# Appendix: Surface energies and driving force from critical voids in a thin oxide

## Model

A native oxide of uniform thickness $d$ covers Si(100). Decomposition opens a cylindrical void of radius $r$ through the oxide, down to a flat silicon floor. Temperature and SiO pressure are fixed. Let $\gamma_{ox}$, $\gamma_{int}$ and $\gamma_{Si}$ be the free energies per area of the oxide surface, the oxide/silicon interface and the bare silicon surface. The side wall is assigned the same $\gamma_{ox}$ as the top surface. The driving force $f$ is the free energy released per volume of oxide decomposed, including the contributions of the silicon consumed and the SiO formed.

The void creates a side wall of area $2\pi r d$ and a silicon surface of area $\pi r^2$. It removes equal areas $\pi r^2$ of oxide surface and interface. Hence

$$\Delta F(r)=2\pi r d\,\gamma_{ox}-\pi r^2 W(d),\qquad W(d)=S+d f,\qquad S=\gamma_{ox}+\gamma_{int}-\gamma_{Si}.$$

For $W>0$, setting $d\Delta F/dr=0$ gives a maximum, since the second derivative is $-2\pi W$:

$$r^*=\frac{\gamma_{ox}d}{W},\qquad \Delta F^*=\frac{\pi\gamma_{ox}^2d^2}{W}.$$

## Problem

The following values are made for this exercise and rounded as data are. They stand for the output of a constrained free-energy calculation at 800 °C, in which the void radius is held fixed and the maximum of $\Delta F$ is located. The uncertainties are independent standard deviations; the thicknesses carry no error.

| Oxide | Thickness | Critical radius | Barrier |
|---|---|---|---|
| 1 | $d_1=$ 1 nm | $r_1=$ 0.63 ± 0.01 nm | $F_1=$ 6.1 ± 0.2 eV |
| 2 | $d_2=$ 2 nm | $r_2=$ 0.50 ± 0.01 nm | not calculated |

Both oxides have the same $\gamma_{ox}$, $S$ and $f$. Find these three parameters and their standard deviations. Does a critical void exist at every thickness?

## Inversion

Dividing $\Delta F^*$ by $r^*$ and by $r^{*2}$ gives, for oxide 1,

$$\gamma_{ox}=\frac{F_1}{\pi d_1r_1},\qquad W_1=\frac{F_1}{\pi r_1^2}.$$

The radius in oxide 2 then gives $W_2=\gamma_{ox}d_2/r_2$. With $x=W_2/W_1=d_2r_1/(d_1r_2)$, the two linear equations $W_i=S+d_if$ yield

$$f=\frac{W_1(x-1)}{d_2-d_1},\qquad
S=\frac{W_1d_2}{d_2-d_1}\left(1-\frac{r_1}{r_2}\right).$$

For $d_2>d_1$, the sign of $S$ is therefore that of $r_2-r_1$. The data determine $\gamma_{Si}-\gamma_{int}=\gamma_{ox}-S$, but not the two energies separately, because $\Delta F$ contains only their difference.

## Propagation of errors

Let $\epsilon_F$, $\epsilon_1$ and $\epsilon_2$ be the relative standard deviations of $F_1$, $r_1$ and $r_2$. To first order, each datum contributes its logarithmic derivative times its relative error, and independent contributions add in quadrature:

$$\frac{\sigma_\gamma^2}{\gamma_{ox}^2}=\epsilon_F^2+\epsilon_1^2,$$

$$\sigma_S^2=S^2\epsilon_F^2+\left(\frac{W_1d_2}{d_2-d_1}\right)^2\left[\left(2-\frac{r_1}{r_2}\right)^2\epsilon_1^2+\left(\frac{r_1}{r_2}\right)^2\epsilon_2^2\right],$$

$$\sigma_f^2=f^2\epsilon_F^2+\left(\frac{W_1}{d_2-d_1}\right)^2\left[(2-x)^2\epsilon_1^2+x^2\epsilon_2^2\right].$$

| Parameter | Value | Standard deviation | Unit |
|---|---|---|---|
| $\gamma_{ox}$ | 3.08 | 0.11 | eV/nm² |
| $S$ | -2.54 | 0.28 | eV/nm² |
| $f$ | 7.44 | 0.35 | eV/nm³ |

In SI units, $\gamma_{ox}$ is 0.49 J/m². The value of $S$ lies more than three standard deviations below zero: in this data set, replacing the oxide surface and interface by bare silicon costs free energy.

## Threshold thickness

Since $S<0$ and $f>0$, one can write $W(d)=f(d-d_0)$, where

$$d_0=-\frac{S}{f}=\frac{d_1d_2(r_1-r_2)}{d_2r_1-d_1r_2}.$$

For $d\le d_0$, $W\le0$ and $\Delta F$ rises with $r$ at every radius. No critical void exists there, so the answer to the last question is no.

The sign change of $W$ at $d_0$ removes the maximum of $\Delta F(r)$, which is plotted for four thicknesses with $\gamma_{ox}=$ 3.08 eV/nm², $S=$ -2.54 eV/nm² and $f=$ 7.44 eV/nm³ held fixed. The curves for $d_1$ and $d_2$ pass through a maximum, the critical void. At $d_0$ the curve is a straight line, and at $d_0/2$ it bends upward.

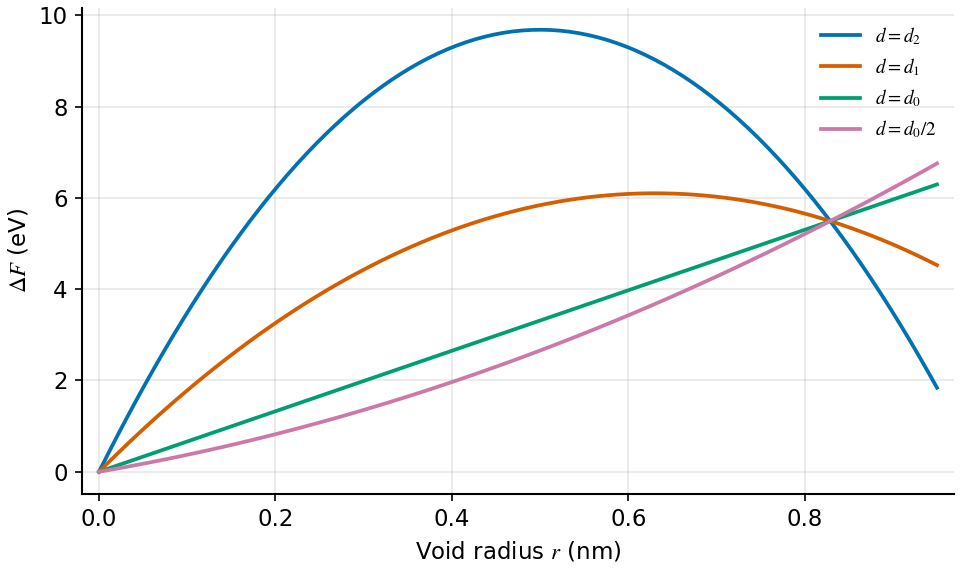

The barrier $F_1$ has cancelled from $d_0$. The logarithmic derivatives with respect to $r_1$ and $r_2$ are equal in size and opposite in sign, which gives

$$\sigma_{d_0}=\frac{d_1d_2(d_2-d_1)r_1r_2}{(d_2r_1-d_1r_2)^2}\sqrt{\epsilon_1^2+\epsilon_2^2}.$$

The result is $d_0=$ 0.34 ± 0.03 nm. Treating the errors of $S$ and $f$ as independent would instead give ± 0.04 nm. That larger value ignores the correlation that $S$ and $f$ inherit from their common data.

## Predicted barrier and Boltzmann factor

Because $\Delta F^*=\pi\gamma_{ox}d\,r^*$, the missing barrier is

$$F_2=F_1\frac{d_2r_2}{d_1r_1},\qquad \frac{\sigma_{F_2}}{F_2}=\sqrt{\epsilon_F^2+\epsilon_1^2+\epsilon_2^2}.$$

This gives 9.7 ± 0.4 eV. An independent calculation of $F_2$ tests the premise that both oxides share one $\gamma_{ox}$.

For oxide 1 at 800 °C, a shift of $F_1$ by one standard deviation changes the Boltzmann factor $\exp(-F_1/k_BT)$ by a factor of 8.7.